\section*{Half-and-half null law for a zero variance component}

\subsection*{1. Premises}

Groups $Y_1,\dots,Y_m$ are independent with the same density $f(y;\tau,\eta)$. The tested variance component is $\tau\ge 0$. The nuisance parameter $\eta$ lies in an open subset of $\mathbb{R}^q$. The null hypothesis is $\tau=0$, and the true point is $(0,\eta_0)$. Let $\ell_m$ be the log-likelihood and
\begin{equation}
\Lambda_m=2\Big[\sup_{\tau\ge0,\,\eta}\ell_m(\tau,\eta)-\sup_{\eta}\ell_m(0,\eta)\Big].
\end{equation}
Use local coordinates $u=\sqrt m\,\tau\ge0$, $v=\sqrt m\,(\eta-\eta_0)$, $w=(u,v)$.

\textbf{P1 (quadratic expansion).} Uniformly on bounded sets of $w$ with $u\ge0$,
\begin{equation}
\ell_m(\tau,\eta)-\ell_m(0,\eta_0)=w^{T}S_m-\tfrac12 w^{T}Jw+o_p(1),
\label{eq:quad}
\end{equation}
where $S_m\to N(0,J)$ in distribution and $J$ is positive definite. Derivatives in $\tau$ at zero are right-hand derivatives.

\textbf{P2 (rate).} With probability tending to 1 both suprema are attained, at points whose $w$ is bounded in probability.

The limit is $m\to\infty$ with the group density fixed.

\subsection*{2. Reduction to one dimension}

$S_m$ is bounded in probability and $J$ is positive definite, so the maximisers of the quadratic in \eqref{eq:quad} are also bounded in probability. By P2 both suprema may therefore be taken over a large ball, with probability as near 1 as desired. There the suprema of $\ell_m-\ell_m(0,\eta_0)$ and of the quadratic differ by at most the largest remainder, which is $o_p(1)$. Hence $\Lambda_m$ may be computed from the quadratic.

Partition $S_m=(S_\tau,S_\eta)$ and $J$ likewise. For fixed $u$, setting the gradient in $v$ to zero gives
\begin{equation}
\hat v(u)=J_{\eta\eta}^{-1}(S_\eta-J_{\eta\tau}u).
\end{equation}
This is a maximum because $J_{\eta\eta}$ is positive definite. Substitution gives the profile
\begin{equation}
\tfrac12 S_\eta^{T}J_{\eta\eta}^{-1}S_\eta+u\tilde S-\tfrac12\tilde J u^2,
\label{eq:profile}
\end{equation}
\begin{equation}
\tilde S=S_\tau-J_{\tau\eta}J_{\eta\eta}^{-1}S_\eta,\qquad
\tilde J=J_{\tau\tau}-J_{\tau\eta}J_{\eta\eta}^{-1}J_{\eta\tau}.
\end{equation}
The Schur complement $\tilde J$ is positive. In the limit law of $S_m$, the variance of $\tilde S$ is
\begin{equation}
J_{\tau\tau}-2J_{\tau\eta}J_{\eta\eta}^{-1}J_{\eta\tau}
+J_{\tau\eta}J_{\eta\eta}^{-1}J_{\eta\eta}J_{\eta\eta}^{-1}J_{\eta\tau}=\tilde J .
\end{equation}
So $Z_m=\tilde S/\sqrt{\tilde J}\to Z\sim N(0,1)$ in distribution.

\subsection*{3. The boundary and the mixture}

The first term of \eqref{eq:profile} is the null supremum, reached at $u=0$; it cancels in $\Lambda_m$. The remaining concave parabola has its vertex at $\tilde S/\tilde J$. On $u\ge0$ its maximiser is $\hat u=\max(0,\tilde S/\tilde J)$: if the vertex is negative, the parabola decreases on $u\ge0$. Therefore
\begin{equation}
\Lambda_m=\max(Z_m,0)^2+o_p(1)\;\to\;\max(Z,0)^2
\end{equation}
in distribution, by the continuous mapping theorem. For $t\ge0$, symmetry of $Z$ gives
\begin{equation}
P\big(\max(Z,0)^2\le t\big)=P(Z\le\sqrt t)
=\tfrac12+\tfrac12P(Z^2\le t).
\end{equation}
Since $Z^2\sim\chi^2_1$, the limit law is
\begin{equation}
\boxed{\;\Lambda_m\to\tfrac12\,\delta_0+\tfrac12\,\chi^2_1\;}
\end{equation}
with $\delta_0$ the point mass at 0. The limiting distribution function is continuous at every $t>0$, so the asymptotic p-value is
\begin{equation}
p(t)=\tfrac12P(\chi^2_1\ge t)=\tfrac12\,\mathrm{erfc}\sqrt{t/2}\quad(t>0),\qquad p(0)=1.
\label{eq:p}
\end{equation}

\subsection*{4. Lot variance: the likelihood}

Measure the gate linewidth once on each of $n\ge2$ wafers in each of $m$ lots:
\begin{equation}
y_{ij}=\mu+a_i+e_{ij},\qquad a_i\sim N(0,\tau),\quad e_{ij}\sim N(0,\sigma^2),
\end{equation}
all $a_i,e_{ij}$ independent and $\sigma^2>0$. A lot is a group, and $\eta=(\mu,\sigma^2)$. The covariance matrix of one lot is $\sigma^2 I+\tau\mathbf 1\mathbf 1^{T}$. Its eigenvalue along $\mathbf 1$ is $\lambda=\sigma^2+n\tau$; the other $n-1$ eigenvalues are $\sigma^2$. Define
\begin{equation}
B=\frac nm\sum_i(\bar y_i-\bar y)^2,\qquad
W=\frac{1}{m(n-1)}\sum_{i,j}(y_{ij}-\bar y_i)^2 .
\end{equation}
Up to a constant,
\begin{equation}
-\frac{2\ell_m}{m}=(n-1)\Big(\ln\sigma^2+\frac{W}{\sigma^2}\Big)+\ln\lambda+\frac{B+n(\bar y-\mu)^2}{\lambda}.
\label{eq:lik}
\end{equation}
Thus $\hat\mu=\bar y$. Put $\rho=\lambda/\sigma^2\ge1$. For fixed $\rho$, minimisation over $\sigma^2$ gives $\hat\sigma^2(\rho)=[(n-1)W+B/\rho]/n$ and leaves
\begin{equation}
g(\rho)=n\ln\hat\sigma^2(\rho)+\ln\rho+n,\qquad
g'(\rho)=\frac{(n-1)(W\rho-B)}{\rho\,[(n-1)W\rho+B]} .
\end{equation}
The sign of $g'$ shows that $\hat\rho=\max(1,B/W)$. With $r=B/W$, the difference $m[g(1)-g(\hat\rho)]$ is
\begin{equation}
\Lambda_m=
\begin{cases}
m\Big[n\ln\dfrac{n-1+r}{n}-\ln r\Big], & r>1,\\
0, & r\le1.
\end{cases}
\label{eq:lr}
\end{equation}

\subsection*{5. Lot variance: the premises hold}

\textbf{P1.} The lot density extends smoothly to $\tau>-\sigma^2/n$, so the true point is interior to the extended family. The log-density of a lot is a quadratic polynomial in $Y_i$ with coefficients smooth in the parameters. Near the true point its third derivatives are bounded by $C(1+|Y_i|^2)$, which has finite mean. The Taylor remainder is then $m\,O_p(m^{-3/2})=o_p(1)$. The law of large numbers for second derivatives and the central limit theorem for the score give \eqref{eq:quad}. At $\tau=0$ the information per lot is
\begin{equation}
J_{\tau\tau}=\frac{n^2}{2\sigma^4},\quad
J_{\tau\sigma^2}=J_{\sigma^2\sigma^2}=\frac{n}{2\sigma^4},\quad
J_{\mu\mu}=\frac{n}{\sigma^2},\quad
J_{\mu\tau}=J_{\mu\sigma^2}=0,
\end{equation}
\begin{equation}
\tilde J=\frac{n^2}{2\sigma^4}-\frac{n}{2\sigma^4}=\frac{n(n-1)}{2\sigma^4}>0 .
\end{equation}
Since $J_{\eta\eta}$ is diagonal with positive entries, $J$ is positive definite.

\textbf{P2.} Under the null, $mB/\sigma^2\sim\chi^2_{m-1}$ and $m(n-1)W/\sigma^2\sim\chi^2_{m(n-1)}$, independently. Hence $\sqrt m(B-\sigma^2)$, $\sqrt m(W-\sigma^2)$ and $\sqrt m(\bar y-\mu)$ are bounded in probability. The maximisers are $\bar y$ together with either $(\hat\lambda,\hat\sigma^2)=(B,W)$ or the common value $[B+(n-1)W]/n$, so they have the required rate.

\subsection*{6. Numerical illustration}

Take 100 lots with 5 wafers each, and made-up sums of squares $mB=$ 83.2 nm$^2$ between lots and $m(n-1)W=$ 256 nm$^2$ within lots. Then:

\begin{itemize}
\item $B=$ 0.832 nm$^2$, $W=$ 0.640 nm$^2$ and $r=$ 1.30.
\item The estimated lot standard deviation is $\sqrt{(B-W)/n}=$ 0.196 nm.
\item Equation \eqref{eq:lr} gives $\Lambda_m=$ 2.90.
\item The $\chi^2_1$ tail alone is 0.0887; equation \eqref{eq:p} halves it to $p=$ 0.0443.
\end{itemize}

At a chosen test level of 0.05, the half-and-half law rejects zero lot variance, whereas the unhalved $\chi^2_1$ tail does not.

The p-value at this finite $m$ follows from the two chi-square laws of Section 5. Under the null,
\begin{equation}
T=\frac{(n-1)W}{B+(n-1)W}\sim\mathrm{Beta}\Big(\frac{m(n-1)}2,\frac{m-1}2\Big).
\end{equation}
For $r>1$, $\Lambda_m$ increases with $r$, and $T=(n-1)/(n-1+r)$ decreases with $r$. The p-value is therefore the probability that $T$ is at most its observed value, which is 0.0366. It lies below the asymptotic $p$, so the decision at the chosen level is the same.

The unhalved $\chi^2_1$ tail crosses the test level of 0.05 at a larger between-lot sum of squares than the half-and-half p-value does, and the observed $mB$ lies between the two crossings. The figure shows both p-values and the finite-$m$ one against $mB$, for 100 lots of 5 wafers with $m(n-1)W$ held at 256 nm$^2$.

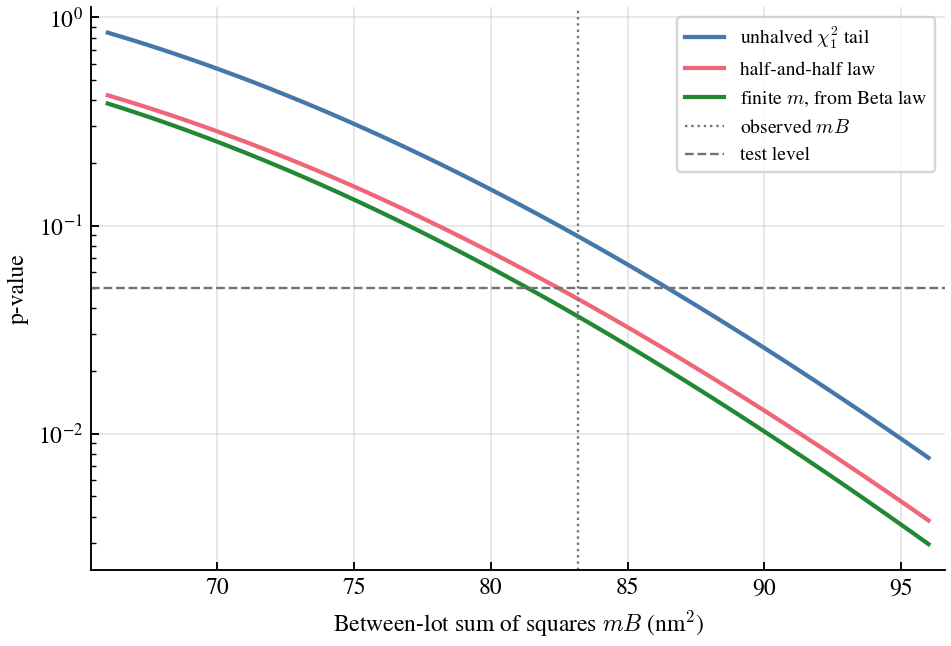

